# Néel spin-orbit torque and the speed limit of an antiferromagnetic wall: margin comments

**The result under comment.** In a collinear antiferromagnet whose two magnetic sublattices are inversion partners, a current produces a staggered field $h$ that couples linearly to the Néel vector. It reverses the order at $h=H_K$, the anisotropy field, and it drives a 180° wall at

$$v=\frac{v_0}{\sqrt{1+v_0^2/c^2}},\qquad v_0=\frac{\gamma\mu_0h\,\Delta_0}{\alpha},$$

where $c$ is the limiting magnon velocity.

## Comment 1. Premises and conventions

The unit vectors $\mathbf m_A$ and $\mathbf m_B$ give the directions of the two sublattice magnetizations, each of magnitude $M$. The Néel vector is $\mathbf n=(\mathbf m_A-\mathbf m_B)/2$. The easy axis is $z$, and the texture varies along one coordinate $x$. The energy density is

$$u=\mu_0M\Big[H_E\,\mathbf m_A\!\cdot\!\mathbf m_B-\tfrac{H_K}{2}\big(m_{A,z}^2+m_{B,z}^2\big)-h\,(m_{A,z}-m_{B,z})\Big]+A\,(\partial_x\mathbf n)^2 .$$

Here $H_E$ and $H_K$ are the exchange and anisotropy fields acting on one sublattice, and $A$ is the stiffness of $\mathbf n$. Demagnetizing fields, temperature gradients and further torques are left out of the model. Each sublattice obeys the Landau–Lifshitz–Gilbert equation with $\gamma>0$:

$$\dot{\mathbf m}_i=-\gamma\mu_0\,\mathbf m_i\times\mathbf H_i+\alpha\,\mathbf m_i\times\dot{\mathbf m}_i,\qquad \mathbf H_i=-\frac{1}{\mu_0M}\frac{\delta U}{\delta\mathbf m_i},\qquad U=\int u\,dx .$$

## Comment 2. "The current gives a staggered field"

Let inversion exchange the sites A and B of the crystal. Inversion reverses the current density $\mathbf j$, a polar vector. It leaves an effective magnetic field unchanged, because that is an axial vector. It also carries each moment, unrotated, to the partner site, so the ordered state $\mathbf n$ becomes $-\mathbf n$. The fields on the two sites therefore satisfy

$$\mathbf h_A(\mathbf j,\mathbf n)=\mathbf h_B(-\mathbf j,-\mathbf n)=-\mathbf h_B(\mathbf j,-\mathbf n),$$

where the last step assumes linear response in $\mathbf j$.

Symmetry alone does not yet make the field staggered. The part that is even in $\mathbf n$ obeys $\mathbf h_A=-\mathbf h_B$, while the part that is odd in $\mathbf n$ obeys $\mathbf h_A=+\mathbf h_B$. The model keeps the part independent of $\mathbf n$, which is even, and takes its component along the easy axis:

$$\mathbf h_A=-\mathbf h_B=h\,\hat{\mathbf z},\qquad h\propto j .$$

If a site were itself an inversion centre, with inversion mapping each sublattice onto itself, the same argument would give $\mathbf h_A(\mathbf j,\mathbf n)=-\mathbf h_A(\mathbf j,\mathbf n)=0$. The partner relation thus permits a field that a site-centred inversion forbids.

The coupling in $u$ is $-\mu_0Mh(m_{A,z}-m_{B,z})=-2\mu_0M\,\mathbf h\cdot\mathbf n$ with $\mathbf h=h\hat{\mathbf z}$. The factor 2 counts the sublattices.

## Comment 3. "Switching needs the anisotropy field"

Start from $\mathbf n=+\hat{\mathbf z}$ and apply a staggered field of strength $h$ that opposes it. Tilt $\mathbf m_A$ by an angle $a$ from $+z$ and $\mathbf m_B$ by an angle $b$ from $-z$, in one plane and with the same sense of rotation. The uniform part of the energy is

$$\frac{u}{\mu_0M}=-H_E\cos(a-b)-\tfrac{H_K}{2}(\cos^2a+\cos^2b)+h(\cos a+\cos b).$$

Its matrix of second derivatives at $a=b=0$ is

$$\begin{pmatrix}H_E+H_K-h&-H_E\\-H_E&H_E+H_K-h\end{pmatrix}.$$

The eigenvector $(1,1)$ has eigenvalue $H_K-h$, and $(1,-1)$ has $2H_E+H_K-h$. The first is a rigid rotation of the antiparallel pair, which costs no exchange energy. The state ceases to be a minimum at

$$h=H_K .$$

By the axial symmetry of $u$, tilts in the perpendicular plane give the same matrix, with no coupling to the first at quadratic order.

A uniform field $H$ along $z$ replaces the last term of the energy by $-H(\cos a-\cos b)$. The diagonal entries become $H_E+H_K\pm H$, and the determinant is

$$(H_E+H_K)^2-H^2-H_E^2=H_K(2H_E+H_K)-H^2 .$$

Stability is now lost at $H=\sqrt{H_K(2H_E+H_K)}$. The two thresholds differ by the factor $\sqrt{1+2H_E/H_K}$.

There is a second difference. Exchanging the two sublattice directions turns $\mathbf n$ into $-\mathbf n$ and leaves the uniform-field energy unchanged, so a uniform field does not select between the two domains. The staggered field does: their energy densities differ by $4\mu_0Mh$.

## Comment 4. Why two sublattices reduce to one angle

Let $\mathbf n$ rotate in the $zx$ plane by an angle $\theta(x,t)$, and let both sublattices cant towards $y$ by an angle $\eta(x,t)$:

$$\mathbf m_A=(\sin\theta\cos\eta,\ \sin\eta,\ \cos\theta\cos\eta),\qquad \mathbf m_B=(-\sin\theta\cos\eta,\ \sin\eta,\ -\cos\theta\cos\eta).$$

A half-turn about $y$ maps $\mathbf m_A$ onto $\mathbf m_B$. It also maps the effective field on A onto that on B, including the staggered part, which changes sign. The equation for B is therefore the rotated equation for A, and a motion that starts in this form keeps it.

Write $\omega_E=\gamma\mu_0H_E$, $\omega_K=\gamma\mu_0H_K$, $\omega_h=\gamma\mu_0h$ and $D=\gamma A/M$. The field on A, as a frequency, is

$$\boldsymbol\Omega=-\omega_E\mathbf m_B+(\omega_Km_{A,z}+\omega_h)\hat{\mathbf z}+D\,\partial_x^2\mathbf n .$$

The gradient term has the factor $D$ because $\partial\mathbf n/\partial\mathbf m_A=1/2$ cancels the 2 from varying the square.

Use the tangent vectors $\mathbf e_\theta=(\cos\theta,0,-\sin\theta)$ and $\mathbf e_\eta=(-\sin\theta\sin\eta,\cos\eta,-\cos\theta\sin\eta)$. They satisfy $\mathbf m_A\times\mathbf e_\theta=\mathbf e_\eta$ and $\mathbf m_A\times\mathbf e_\eta=-\mathbf e_\theta$. With $\dot{\mathbf m}_A=\cos\eta\,\dot\theta\,\mathbf e_\theta+\dot\eta\,\mathbf e_\eta$, the equation of motion splits into

$$\cos\eta\,\dot\theta+\alpha\dot\eta=\Omega_\eta,\qquad \dot\eta-\alpha\cos\eta\,\dot\theta=-\Omega_\theta .$$

Projection of $\boldsymbol\Omega$ gives, with primes for $\partial_x$,

$$\Omega_\eta=-\omega_E\sin2\eta-\sin\eta\big[\omega_K\cos^2\theta\cos\eta+\omega_h\cos\theta+D(\cos\eta)''-D\theta'^2\cos\eta\big],$$

$$\Omega_\theta=-\omega_K\sin\theta\cos\theta\cos\eta-\omega_h\sin\theta+D\big[\cos\eta\,\theta''+2(\cos\eta)'\theta'\big].$$

These equations show how the torque works. The staggered field enters $\dot\eta$ as $+\omega_h\sin\theta$: it cants both sublattices to the same side. The exchange field then turns $\mathbf n$ through the term $-\omega_E\sin2\eta$ in $\Omega_\eta$.

## Comment 5. Where the second time derivative comes from

Define

$$\Delta_0=\sqrt{\frac{D}{\omega_K}}=\sqrt{\frac{A}{\mu_0MH_K}},\qquad \omega_R=\sqrt{2\omega_E\omega_K},\qquad \varepsilon=\sqrt{\frac{H_K}{2H_E}} .$$

Measure length in $\Delta_0$ and time in $1/\omega_R$, with $s=x/\Delta_0$ and $\tau=\omega_Rt$, and write $\eta=\varepsilon p$. Set $\alpha=\varepsilon a_d$ and $h=bH_K$, where $b$ now denotes this field ratio. Since $\omega_E/\omega_R=1/(2\varepsilon)$ and $\omega_K/\omega_R=\varepsilon$, the first equation becomes

$$\cos(\varepsilon p)\,\theta_\tau+a_d\varepsilon^2p_\tau=-\frac{\sin(2\varepsilon p)}{2\varepsilon}-\varepsilon\sin(\varepsilon p)\,[\cdots],$$

where the bracket is that of $\Omega_\eta$ divided by $\omega_K$. It stays finite as $\varepsilon\to0$.

Now let $\varepsilon\to0$ at fixed $a_d$ and $b$, for profiles with bounded derivatives in $s$ and $\tau$. The first equation reduces to $p=-\theta_\tau$. The second, divided by $\varepsilon\omega_R$, reduces to

$$p_\tau=\sin\theta\cos\theta+b\sin\theta-\theta_{ss}+a_d\theta_\tau .$$

Eliminating $p$ gives

$$\theta_{\tau\tau}-\theta_{ss}+\sin\theta\cos\theta+b\sin\theta+a_d\theta_\tau=0 .$$

The inertia is the exchange energy of the canting: $\eta$ is slaved to $\dot\theta$ through $\eta=-\dot\theta/(2\omega_E)$. In the original units the equation reads

$$\frac{\ddot\theta}{2\omega_E}-D\theta''+\omega_K\sin\theta\cos\theta+\omega_h\sin\theta+\alpha\dot\theta=0 .$$

## Comment 6. Which magnon velocity is meant

Set $h=\alpha=0$ and linearize about $\theta=0$. A plane wave of wave number $k$ has

$$\omega^2=\omega_R^2+c^2k^2,\qquad c=\sqrt{2\omega_ED}=\omega_R\Delta_0 .$$

Its group velocity $c^2k/\omega$ is below $c$ and tends to $c$ for large $k$ within this continuum model. The speed $c$ is thus the upper limit of the magnon group velocity. It is also the speed that appears in the wave operator $\partial_t^2/c^2-\partial_x^2$.

## Comment 7. The moving wall, without a collective-coordinate guess

Try a wall with $\theta=0$ on the left and $\theta=\pi$ on the right, moving at $v=Vc$:

$$\theta=2\arctan\exp\frac{s-V\tau}{\delta}.$$

This profile satisfies $\theta_s=\sin\theta/\delta$. One more derivative gives $\theta_{ss}=\sin\theta\cos\theta/\delta^2$. The time derivatives are $\theta_\tau=-V\theta_s$ and $\theta_{\tau\tau}=V^2\theta_{ss}$. Insertion into the reduced equation yields

$$\Big[1-\frac{1-V^2}{\delta^2}\Big]\sin\theta\cos\theta+\Big[b-\frac{a_dV}{\delta}\Big]\sin\theta=0 .$$

The two functions of $\theta$ are linearly independent, so both brackets vanish:

$$\delta=\sqrt{1-V^2},\qquad V=\frac{b}{a_d}\,\delta .$$

The first condition is the contraction of the wall. The second is the balance of drive and damping. Squaring the second and inserting the first gives $V^2(1+b^2/a_d^2)=b^2/a_d^2$. For $h>0$ the positive root applies.

To restore units, use $\varepsilon\omega_R=\omega_K$:

$$v_0=c\,\frac{b}{a_d}=\omega_R\Delta_0\,\frac{\omega_h}{\omega_K}\,\frac{\varepsilon}{\alpha}=\frac{\gamma\mu_0h\,\Delta_0}{\alpha}.$$

The velocity and the width parameter are therefore

$$v=\frac{v_0}{\sqrt{1+v_0^2/c^2}},\qquad \Delta=\Delta_0\sqrt{1-\frac{v^2}{c^2}}=\frac{\Delta_0}{\sqrt{1+v_0^2/c^2}} .$$

The domain favoured by $h$ lies on the left and grows. Reversing the current reverses $h$ and hence $v$.

## Comment 8. An energy check of the prefactor

Taking the product of $\dot{\mathbf m}_i$ with $\mathbf m_i$ times the equation of motion gives $\gamma\mu_0\mathbf H_i\cdot\dot{\mathbf m}_i=\alpha\dot{\mathbf m}_i^2$. Each sublattice thus dissipates $\alpha M\dot{\mathbf m}_i^2/\gamma$ per volume. To leading order in $\varepsilon$, the two together dissipate per wall area

$$\frac{2\alpha M}{\gamma}v^2\int\theta'^2dx=\frac{2\alpha M}{\gamma}\frac{v^2}{\Delta}\int_0^\pi\sin\theta\,d\theta=\frac{4\alpha Mv^2}{\gamma\Delta}.$$

The advancing wall releases $4\mu_0Mhv$ per area and time. Equating the two returns $v=\gamma\mu_0h\Delta/\alpha$. The contracted width $\Delta$ stands here, not $\Delta_0$, and this is why the velocity saturates.

## Comment 9. How close to $c$ the wall can come

The ratio that controls saturation is

$$\frac{v_0}{c}=\frac{h}{\alpha\sqrt{2H_EH_K}} .$$

The domain ahead of the wall opposes the staggered field. By Comment 3 it is stable for $h<H_K$, so steady motion into a stable domain requires

$$\frac{v_0}{c}<\frac{\varepsilon}{\alpha},\qquad \frac vc<\frac{1}{\sqrt{1+2\alpha^2H_E/H_K}} .$$

Reaching $v_0=c$ within this range requires $\alpha<\sqrt{H_K/(2H_E)}$.

The peak canting follows from $\eta=-\dot\theta/(2\omega_E)$ at the wall centre:

$$\eta_{\max}=\frac{v}{2\omega_E\Delta}=\frac{h}{2\alpha H_E},$$

because $v/\Delta=\omega_h/\alpha$. The reduction of Comment 5 thus presumes small $\varepsilon^2$ and small $\eta_{\max}^2$.

## Comment 10. Numbers for a model of MnPd$_2$

Consider a metal line of MnPd$_2$, and assume that its Mn moments form two collinear sublattices on inversion-partner sites with a uniaxial easy axis along which the current-induced field points. All parameters are assumed as well, so the results belong to this model and not to the measured material:

- exchange field $\mu_0H_E$: 500 T
- anisotropy field $\mu_0H_K$: 0.5 T
- stiffness $A$: 10⁻¹¹ J/m
- sublattice magnetization $M$: 4 × 10⁵ A/m
- damping $\alpha$: 0.005
- $g$ factor in $\gamma=g\mu_B/\hbar$: 2

The wall-width parameter at rest is $\Delta_0=$ 7.07 nm, and the limiting magnon velocity is $c=$ 27.8 km/s. Three assumed staggered fields, all below $\mu_0H_K$, give:

| $\mu_0h$ (mT) | $v_0$ (km/s) | $v$ (km/s) | $v/c$ | $\Delta$ (nm) | $\eta_{\max}$ (rad) |
|---|---|---|---|---|---|
| 20 | 4.97 | 4.90 | 0.176 | 6.96 | 0.00400 |
| 100 | 24.9 | 18.5 | 0.667 | 5.27 | 0.0200 |
| 400 | 99.5 | 26.8 | 0.963 | 1.90 | 0.0800 |

In the last row $v_0$ exceeds $c$, while $v$ stays below it. The stability bound of Comment 9 is $v/c<$ 0.976. The small parameter is $\varepsilon^2=$ 5.00 × 10⁻⁴, and $\eta_{\max}^2$ in the last row is 0.00640.

The staggered field $\mu_0h$ is varied on logarithmic axes, with $\alpha=$ 0.005 and the other model parameters held at the values listed above; the curves show the wall velocity $v$ and the linear law $v_0$. At small fields the two coincide, and they separate around $\mu_0h=$ 112 mT, where $v_0=c$. Beyond this field $v_0$ keeps rising in proportion to $h$, while $v$ levels off below $c$.

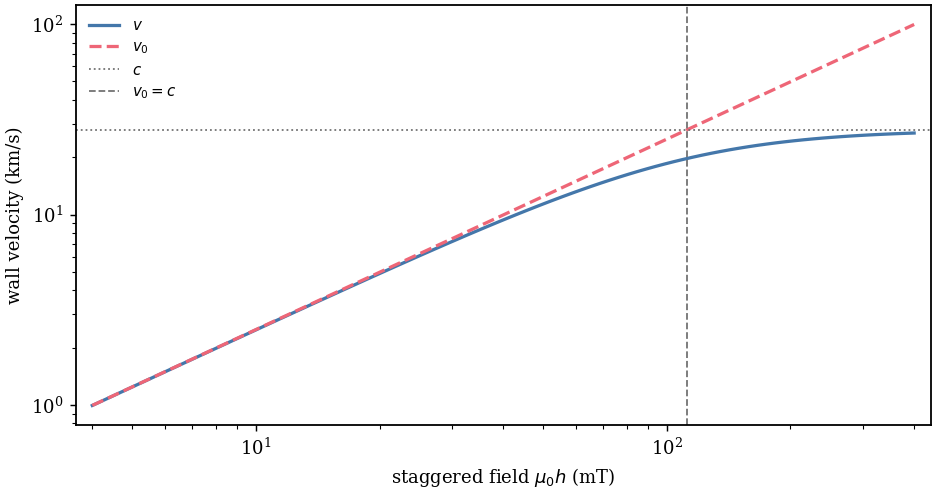

For coherent reversal the staggered field must reach 0.5 T, whereas a uniform field along the easy axis destabilizes the order at 22.4 T, a factor of 44.7 higher.